**Result under comment.** A rigid symmetric top with dipole moment $\mu$ in a static field $F$ has, for $J\ge 1$, the energy shift to second order

$$\Delta E=-\frac{\mu F KM}{J(J+1)}+\frac{\mu^2F^2}{2B}\left\{\frac{(J^2-K^2)(J^2-M^2)}{J^3(2J-1)(2J+1)}-\frac{[(J+1)^2-K^2][(J+1)^2-M^2]}{(J+1)^3(2J+1)(2J+3)}\right\}.$$

**Note 1. "The Hamiltonian is…": premises and signs.** The molecule is rigid, the field is uniform and points along the space-fixed axis $Z$, and the permanent dipole lies along the figure axis. Polarizability and nuclear spin are left out. Angular momenta are counted in units of $\hbar$. The rotational constants are energies: $A$ for the figure axis, $B$ for the two equal perpendicular axes. Let $\mathbf n$ be the unit vector along the figure axis in the direction of the dipole, which runs from negative to positive charge, and let $\theta$ be the angle between $\mathbf n$ and $Z$. Then

$$H=B\mathbf J^2+(A-B)J_\zeta^2-\mu F\cos\theta,\qquad J_\zeta=\mathbf n\cdot\mathbf J .$$

$K$ is the eigenvalue of $J_\zeta$ and $M$ that of $J_Z$. Tying $\mathbf n$ to the dipole fixes the sign of $K$, and with it the sign of the linear term.

**Note 2. "Perturbation theory gives…": why the degeneracy does no harm.** The field-free energy $BJ(J+1)+(A-B)K^2$ does not depend on $M$ or on the sign of $K$, so levels are degenerate. In Euler angles the states are

$$\psi=e^{iM\varphi}e^{iK\chi}\,\Theta(\theta),\qquad J_Z=-i\partial_\varphi,\qquad J_\zeta=-i\partial_\chi .$$

Multiplication by $\cos\theta$ leaves both exponentials unchanged. The perturbation therefore has no matrix element between different $K$ or different $M$. Each pair $(K,M)$ is a separate problem, and its block contains one state for each $J=J_0,J_0+1,\dots$ with $J_0=\max(|K|,|M|)$. These states have different energies because $B>0$, so nondegenerate Rayleigh–Schrödinger theory applies inside the block.

Since $\cos\theta=n_Z$ is a component of a vector operator, the Wigner–Eckart theorem restricts $J'$ to $J$ and $J\pm1$. Two quantities are needed:

$$a_J=\langle JKM|\cos\theta|JKM\rangle,\qquad b_J=|\langle J,K,M|\cos\theta|J-1,K,M\rangle|^2 .$$

**Note 3. "The average of $\cos\theta$ is…": the diagonal element.** Take $J\ge1$. Within the $2J+1$ states of fixed $J$ and $K$, the Wigner–Eckart theorem makes the matrices of the vector $\mathbf n$ proportional to those of $\mathbf J$, so that $n_i\to gJ_i$. The space-fixed components $J_i$ do not lead out of this set. Hence the average of $\sum_i n_iJ_i$ is $gJ(J+1)$. The same operator is $J_\zeta$, with eigenvalue $K$. It follows that $g=K/[J(J+1)]$ and

$$a_J=gM=\frac{KM}{J(J+1)} .$$

For $J=0$ the state is independent of orientation, and $a_0=0$.

**Note 4. "One finds for the off-diagonal elements…": a sum rule.** In the block $(K,M)$,

$$\mathbf J^2=-\frac1{\sin\theta}\frac{d}{d\theta}\sin\theta\frac{d}{d\theta}+\frac{K^2+M^2-2KM\cos\theta}{\sin^2\theta}.$$

The last term commutes with $\cos\theta$. Letting the derivative term act on a function $f(\theta)$ gives

$$[\mathbf J^2,\cos\theta]f=2\sin\theta\,f'+2\cos\theta\,f .$$

In the next commutator with $\cos\theta$, the part without a derivative drops out, and what remains is

$$[\cos\theta,[\mathbf J^2,\cos\theta]]f=-2\sin\theta\,(\cos\theta)'f=2\sin^2\theta\,f .$$

Written out, the double commutator is $2\cos\theta\,\mathbf J^2\cos\theta-\cos^2\theta\,\mathbf J^2-\mathbf J^2\cos^2\theta$. Take its average in the state $J$, insert the complete set of the block, and divide by 2:

$$\sum_{J'}\left[J'(J'+1)-J(J+1)\right]|\langle J'|\cos\theta|J\rangle|^2=\langle\sin^2\theta\rangle .$$

The bracket is $2(J+1)$ for $J'=J+1$ and $-2J$ for $J'=J-1$. The same complete set gives $\langle\cos^2\theta\rangle=b_J+a_J^2+b_{J+1}$. Therefore

$$2(J+1)b_{J+1}-2Jb_J=1-b_J-a_J^2-b_{J+1},$$

$$(2J+3)\,b_{J+1}=(2J-1)\,b_J+1-a_J^2 .$$

**Note 5. "…which is solved by": the recurrence telescopes.** Multiply by $2J+1$ and set $g_J=(4J^2-1)b_J$. Because $(2J+1)(2J+3)=4(J+1)^2-1$, the recurrence for $J\ge1$ becomes

$$g_{J+1}-g_J=(2J+1)\left[1-\frac{K^2M^2}{J^2(J+1)^2}\right]=(J+1)^2-J^2+\frac{K^2M^2}{(J+1)^2}-\frac{K^2M^2}{J^2}.$$

So $g_J-J^2-K^2M^2/J^2$ has the same value for every $J\ge1$ in the block. The block has no state below $J_0$, which means $g_{J_0}=0$. For $J_0\ge1$, $J_0^2$ equals one of $K^2,M^2$, and $K^2M^2/J_0^2$ equals the other. The constant is thus $-K^2-M^2$, and

$$g_J=J^2-K^2-M^2+\frac{K^2M^2}{J^2}=\frac{(J^2-K^2)(J^2-M^2)}{J^2},$$

$$b_J=\frac{(J^2-K^2)(J^2-M^2)}{J^2(2J-1)(2J+1)} .$$

If $K=M=0$, the block starts at $J_0=0$ with $b_0=0$ and $a_0=0$. The recurrence of Note 4 then gives $b_1=1/3$, hence $g_1=1$, and the steps above give $g_J=J^2$. The formula for $b_J$ covers this case too, for $J\ge1$.

**Note 6. "Inserting the energy differences…": where $A$ disappears.** The first-order shift is $-\mu F a_J$. In second order, both coupled states have the same $K$, so $(A-B)K^2$ cancels from each denominator:

$$E_J-E_{J-1}=2BJ,\qquad E_J-E_{J+1}=-2B(J+1).$$

The second-order shift is

$$\Delta E^{(2)}=\mu^2F^2\left[\frac{b_J}{2BJ}-\frac{b_{J+1}}{2B(J+1)}\right].$$

With $b_J$ from Note 5 this is the second term of the result. The lower neighbour pushes the level up and the upper neighbour pushes it down. For $J=J_0\ge1$ there is no lower neighbour, and the first fraction in the braces vanishes accordingly. For $J=0$ the term from below is absent from the start, and $\Delta E=-\mu^2F^2/(6B)$.

**Note 7. "The line shifts by…": the difference of two levels.** For $J+1,K\leftarrow J,K$ with $\Delta M=0$ and $J\ge1$, subtract the lower first-order shift from the upper one:

$$-\frac{\mu FKM}{(J+1)(J+2)}+\frac{\mu FKM}{J(J+1)}=\frac{\mu FKM}{J+1}\cdot\frac{(J+2)-J}{J(J+2)}=\frac{2\mu FKM}{J(J+1)(J+2)} .$$

This is the first-order shift of the transition energy; division by $h$ gives the shift of the frequency. For $KM>0$ both levels go down in first order, the lower one further, so the line moves up.

**Note 8. "The quadratic term is a correction…": the field at which it reaches a given fraction.** Take $J=K=M=1$. The first fraction in the braces is zero, and the second is $3\cdot3/(8\cdot3\cdot5)=3/40$. Hence

$$\Delta E^{(1)}=-\frac{\mu F}{2},\qquad \Delta E^{(2)}=-\frac{3}{80}\frac{\mu^2F^2}{B},\qquad r=\frac{\Delta E^{(2)}}{\Delta E^{(1)}}=\frac{3}{40}\frac{\mu F}{B}.$$

The field for a ratio $r$ is $F=40\,rB/(3\mu)$.

Consider a model process gas of polar symmetric tops with an assumed dipole moment of 1.5 D and an assumed $B/h$ of 10 GHz. For $r$ = 0.1 the result is:

| Quantity | Value |
|---|---|
| $\mu F/B$ | 1.33 |
| field $F$ | 17.7 kV/cm |
| $\Delta E^{(1)}/h$ | −6.67 GHz |
| $\Delta E^{(2)}/h$ | −0.667 GHz |
| sum of both | −7.33 GHz |

Here $\mu F$ is larger than $B$, so the remainder of the series calls for a check. All states of the block $K=M=1$ share the constant $(A-B)K^2=A-B$, which cancels in the shift, and energies are counted from it here. The block with $J=1,\dots,9$ then has diagonal elements $BJ(J+1)-\mu Fa_J$ and off-diagonal elements $-\mu F\sqrt{b_{J+1}}$ between $J$ and $J+1$, with the phases of the states chosen to make the off-diagonal elements of $\cos\theta$ positive. Its lowest eigenvalue, less the field-free energy $2B$, gives a shift of −7.26 GHz. The second-order sum differs from it by 0.97 percent in this model.

As the field grows, the second-order sum drops increasingly below the shift from the lowest eigenvalue, while the first-order term alone stays above it. The plot shows these three shifts in units of $B$ against $\mu F/B$ for $J=K=M=1$, with the eigenvalue taken from the same block $J=1,\dots,9$. The vertical line marks the field of the table, where $r$ = 0.1.

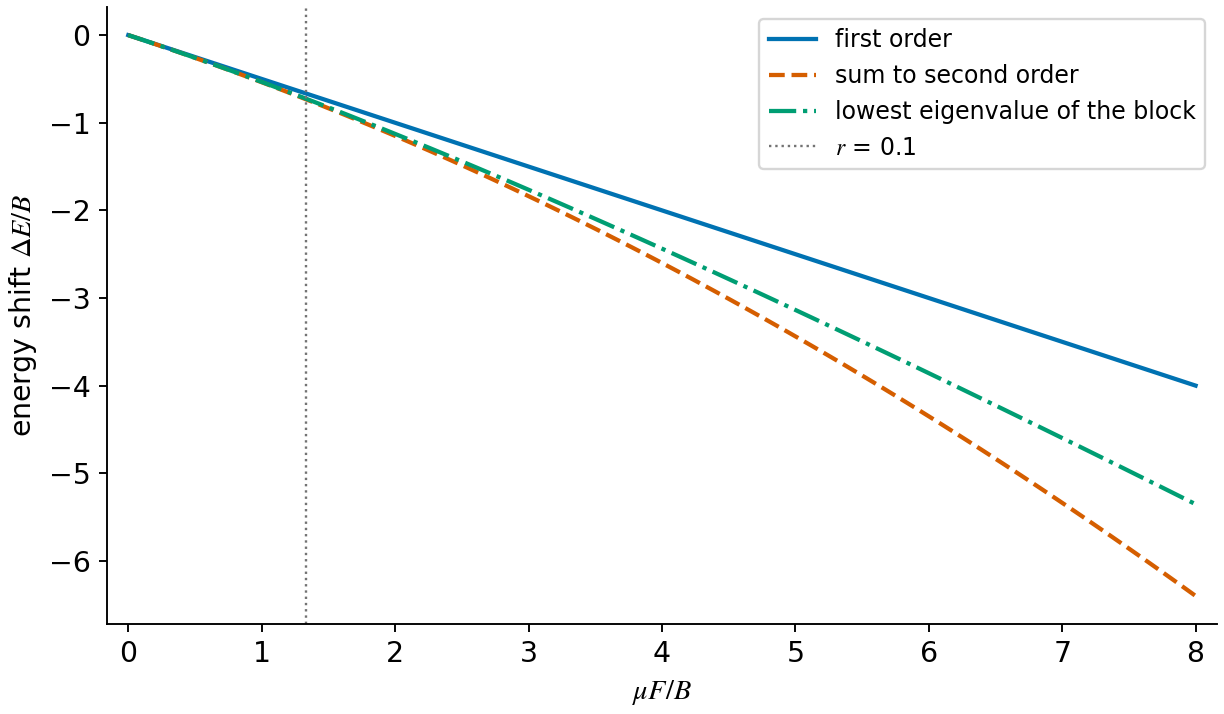

